# Lebedev grids without cubic invariance: strained nodes in a copper muffin-tin sphere

Sobolev's theorem reduces the construction of a spherical quadrature rule to a few equations, on the assumption that the rule has the symmetry of the cube. We locate that assumption, drop it by letting the nodes follow a strain, and find the resulting error in a density expansion. Answer each question before reading on.

## 1. Where invariance enters

Let $\mathbf n=(x,y,z)$ be a unit vector and $\langle f\rangle$ the average of $f$ over the unit sphere. A rule with $N$ nodes,

$$Q[f]=\sum_{i=1}^N w_i f(\mathbf n_i),$$

is *exact to degree* $L$ if $Q[f]=\langle f\rangle$ for all polynomials of degree at most $L$, or equivalently for all spherical harmonics with $l\le L$.

The group $O_h$ consists of the 48 signed permutations $g$ of the coordinates. A rule is *invariant* if every $g$ maps nodes onto nodes of equal weight. Define the symmetriser

$$(Sf)(\mathbf n)=\frac1{48}\sum_g f(g\mathbf n).$$

**Predict.** Which of $\langle Sf\rangle=\langle f\rangle$ and $Q[Sf]=Q[f]$ needs an assumption about the rule?

The second. The first holds because rotations and reflections preserve solid angle. The second follows when each $g$ merely reorders the terms of the sum, and this is where invariance enters. Together they give

$$Q[f]-\langle f\rangle=Q[Sf]-\langle Sf\rangle. \tag{1}$$

Now $S$ maps a harmonic to an invariant harmonic of the same degree, or to zero. This proves **Sobolev's theorem**: an invariant rule is exact to degree $L$ if and only if it integrates the invariant harmonics with $l\le L$ correctly.

## 2. What invariance buys

An invariant polynomial is a symmetric polynomial in $x^2,y^2,z^2$. Since $x^2+y^2+z^2=1$, on the sphere it is a polynomial in

$$p=x^2y^2+y^2z^2+z^2x^2,\qquad q=x^2y^2z^2.$$

Each product $p^aq^b$ supplies one invariant harmonic of degree $4a+6b$. The number with degree $l$ is therefore the coefficient of $t^l$ in

$$\frac1{(1-t^4)(1-t^6)}=1+t^4+t^6+t^8+t^{10}+2t^{12}+\cdots$$

Counting pairs with $4a+6b\le L$ gives $(L+1)^2/48$ equations, to leading order in $L$. A generic orbit has 48 nodes and three unknowns: two angles and a weight. If such orbits dominate and the equations are solvable, matching equations to unknowns gives $N\approx(L+1)^2/3$ for these Lebedev grids. For odd $L$, a product of $(L+1)/2$ Gauss–Legendre nodes in $z$ and $L+1$ equally spaced azimuths uses $(L+1)^2/2$.

The three smallest orbits are:

| Orbit | Nodes | Weight | $p$ | $q$ |
|---|---|---|---|---|
| axes, type $(1,0,0)$ | 6 | $w_A$ | 0 | 0 |
| edges, type $(1,1,0)/\sqrt2$ | 12 | $w_E$ | 1/4 | 0 |
| corners, type $(1,1,1)/\sqrt3$ | 8 | $w_C$ | 1/3 | 1/27 |

Integration gives $\langle p\rangle=1/5$ and $\langle q\rangle=1/105$, so the conditions for $1$, $p$ and $q$ read

$$6w_A+12w_E+8w_C=1,\qquad 3w_E+\tfrac83w_C=\tfrac15,\qquad \tfrac8{27}w_C=\tfrac1{105}.$$

With $w_E=0$, the first two give the 14-point rule with $L=5$: $w_A=1/15$, $w_C=3/40$. All three give the 26-point rule with $L=7$: $w_A=1/21$, $w_E=4/105$, $w_C=9/280$.

**Predict.** Which of these conditions makes the rules integrate the Legendre polynomial $P_2(z)=(3z^2-1)/2$ correctly?

None does. Symmetrising turns $z^2$ into $1/3$, so $SP_2=0$, and (1) gives $Q[P_2]=0$ whatever the orbit weights. Degree 2 rests entirely on invariance.

## 3. Dropping invariance

Suppose the nodes are attached to a crystal that is stretched along $z$ by a factor $1+\eta$ relative to $x$ and $y$. Project them radially back onto the sphere and keep their weights. With $\nabla$ the gradient tangent to the sphere and $\mathbf e_z$ the unit vector along $z$, we have $\nabla P_2=3z(\mathbf e_z-z\mathbf n)$, and a node moves to

$$\mathbf n'=\frac{(x,\,y,\,(1+\eta)z)}{\sqrt{1+(2\eta+\eta^2)z^2}}=\mathbf n+\frac\eta3\nabla P_2+O(\eta^2).$$

For smooth $f$, Taylor expansion gives the displaced rule

$$Q_\eta[f]=Q[f]+\frac\eta3\,Q[\nabla P_2\cdot\nabla f]+O(\eta^2). \tag{2}$$

**Predict.** Does a larger $L$ remove the term linear in $\eta$?

It does not. If $f$ is a polynomial of degree $d$, then $\nabla P_2\cdot\nabla f$ has degree at most $d+2$. For $d+2\le L$, both sums on the right of (2) equal averages. Integrating by parts on the sphere, with $\nabla^2P_2=-6P_2$, gives $\langle\nabla P_2\cdot\nabla f\rangle=6\langle P_2f\rangle$. The **first correction** is thus

$$\boxed{Q_\eta[f]-\langle f\rangle=2\eta\,\langle P_2f\rangle+O(\eta^2)},\qquad d+2\le L. \tag{3}$$

Its linear term does not contain $L$. Since $\langle P_l^2\rangle=1/(2l+1)$, choosing $f=P_2$ gives an error $2\eta/5$ for every invariant rule with $L\ge5$. The displaced rule keeps its weight sum and its inversion symmetry, so it still integrates degrees 0 and 1. For small nonzero $\eta$, its degree falls from $L$ to 1.

## 4. The error in a cubic-harmonic expansion

An atom in fcc Cu has site symmetry $O_h$. On a shell of fixed radius in its muffin-tin sphere, take a model density made of the first two cubic harmonics:

$$\rho(\mathbf n)=\rho_0+\rho_4K_4(\mathbf n),\qquad K_4=1-5p.$$

Here $K_4$ is the invariant of degree 4 with zero mean, normalised to 1 on the axes. Hold this density fixed, so that any change in its computed coefficients is a quadrature error.

**Predict.** Which acquires a first-order error: the spherical average $Q_\eta[\rho]$, or the computed coefficient of $P_2$, $\tilde\rho_2=5Q_\eta[P_2\rho]$?

The second. Because $\rho$ is invariant, $S(\nabla P_2\cdot\nabla\rho)=\nabla(SP_2)\cdot\nabla\rho=0$. By (2), the spherical average, and with it the charge on the shell, has no linear error. Likewise $S(P_2\rho)=0$, so the true coefficient of $P_2$ vanishes, as does $\tilde\rho_2$ at $\eta=0$.

For $L\ge9$, equation (3) applies to $f=P_2\rho$, which has degree 6. The azimuthal average of $K_4$ is $P_4$, and $P_2^2=\frac15+\frac27P_2+\frac{18}{35}P_4$. Hence $\langle P_2^2K_4\rangle=2/35$, and

$$\tilde\rho_2=\eta\,(2\rho_0+c\,\rho_4)+O(\eta^2), \tag{4}$$

with $c=4/7$.

**Predict.** Does the same $c$ hold for 14 and 26 points?

These rules violate $d+2\le L$, so return to (2). Each of their nodes lies on a rotation axis of the cube. The tangential gradient of an invariant function must be unchanged by that rotation, so $\nabla\rho=0$ there. Also $|\nabla P_2|^2=9z^2(1-z^2)$ symmetrises to $6p$. Therefore

$$\tilde\rho_2=10\,\eta\,Q[p\rho]+O(\eta^2).$$

Both rules give $Q[p]=1/5$. With $K_4=-1/4$ on the edges and $-2/3$ on the corners, $Q[pK_4]$ is $-2/15$ for 14 points and $-3/35$ for 26. Equation (4) holds with $c=-4/3$ and $c=-6/7$, respectively.

As a check, sum the 14-point rule for $\rho_4=0$ without expanding. The axis nodes stay put and their contributions cancel. The corners, of total weight $3/5$, give

$$\frac{\tilde\rho_2}{\rho_0}=3\,\frac{(1+\eta)^2-1}{(1+\eta)^2+2}=2\eta-\frac{\eta^2}3+O(\eta^3). \tag{5}$$

## 5. The size in copper

Apply a uniaxial tensile stress $\sigma$ along $[001]$ and assume linear elasticity. Hooke's law for the axial and transverse strains reads

$$\sigma=C_{11}\varepsilon_z+2C_{12}\varepsilon_x,\qquad 0=C_{12}\varepsilon_z+(C_{11}+C_{12})\varepsilon_x.$$

**Predict.** Which combination of elastic constants sets $\eta$?

Subtract the equations. To first order in the strain,

$$\eta=\varepsilon_z-\varepsilon_x=\frac{\sigma}{C_{11}-C_{12}}.$$

The compiled room-temperature values for Cu listed by Blaschke are $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa. For $\sigma$ = 0.1 GPa they give $\eta$ = 0.00212. A spherical density then acquires a false $P_2$ coefficient of 0.425 % of $\rho_0$. In (5), the quadratic term is smaller than the linear one by the factor $\eta/6$ = 3.5 × 10⁻⁴.

Now take an assumed ratio $\rho_4/\rho_0$ = −0.1. For this model density, (4) gives:

| Rule | $c$ | $\tilde\rho_2/\rho_0$ (%) |
|---|---|---|
| 14 points | −4/3 | 0.4529 |
| 26 points | −6/7 | 0.4428 |
| $L\ge9$ | 4/7 | 0.4125 |

Summing directly over the displaced nodes gives 0.4528 % for 14 points and 0.4425 % for 26. In each row the $\rho_4$ term changes the spherical result by less than a tenth.

The error is linear in $\sigma$, so it survives in a derivative with respect to stress, however small the step. The spherical part shifts $\partial\tilde\rho_2/\partial\sigma$ by $2\rho_0/(C_{11}-C_{12})$, which is 4.25 % of $\rho_0$ per GPa.

## 6. Removing the correction

**Predict.** What change of weights cancels the linear term in (3)?

Replace $w_i$ by $w_i[1-2\eta P_2(z_i)]$. The weights still sum to 1, because $Q[P_2]=0$. To first order the change adds $-2\eta\,Q[P_2f]$, which equals $-2\eta\langle P_2f\rangle$ for $d+2\le L$ and leaves an error of order $\eta^2$. Alternatively, keep the node directions and weights fixed while the crystal deforms. Equation (1) assumes no symmetry of $f$, so the fixed rule remains exact to degree $L$ for the strained crystal as well.

The slope of the error against $\eta$ on logarithmic axes changes from 1 to 2 when the weights are corrected. The curves are direct sums over the displaced nodes of the 26-point rule for $f=z^4$, which satisfies $d+2\le L$; with the original weights the error follows the linear term of (3) closely. At the marked strain of Cu under 0.1 GPa, the correction reduces the magnitude of the error from 4.9 × 10⁻⁴ to 1.7 × 10⁻⁷.

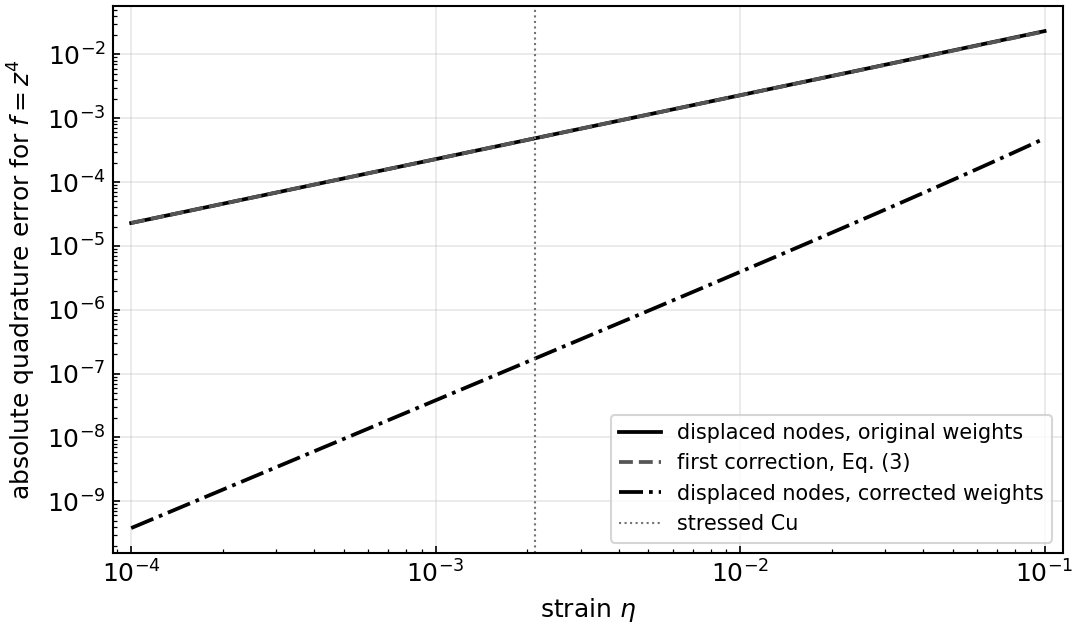

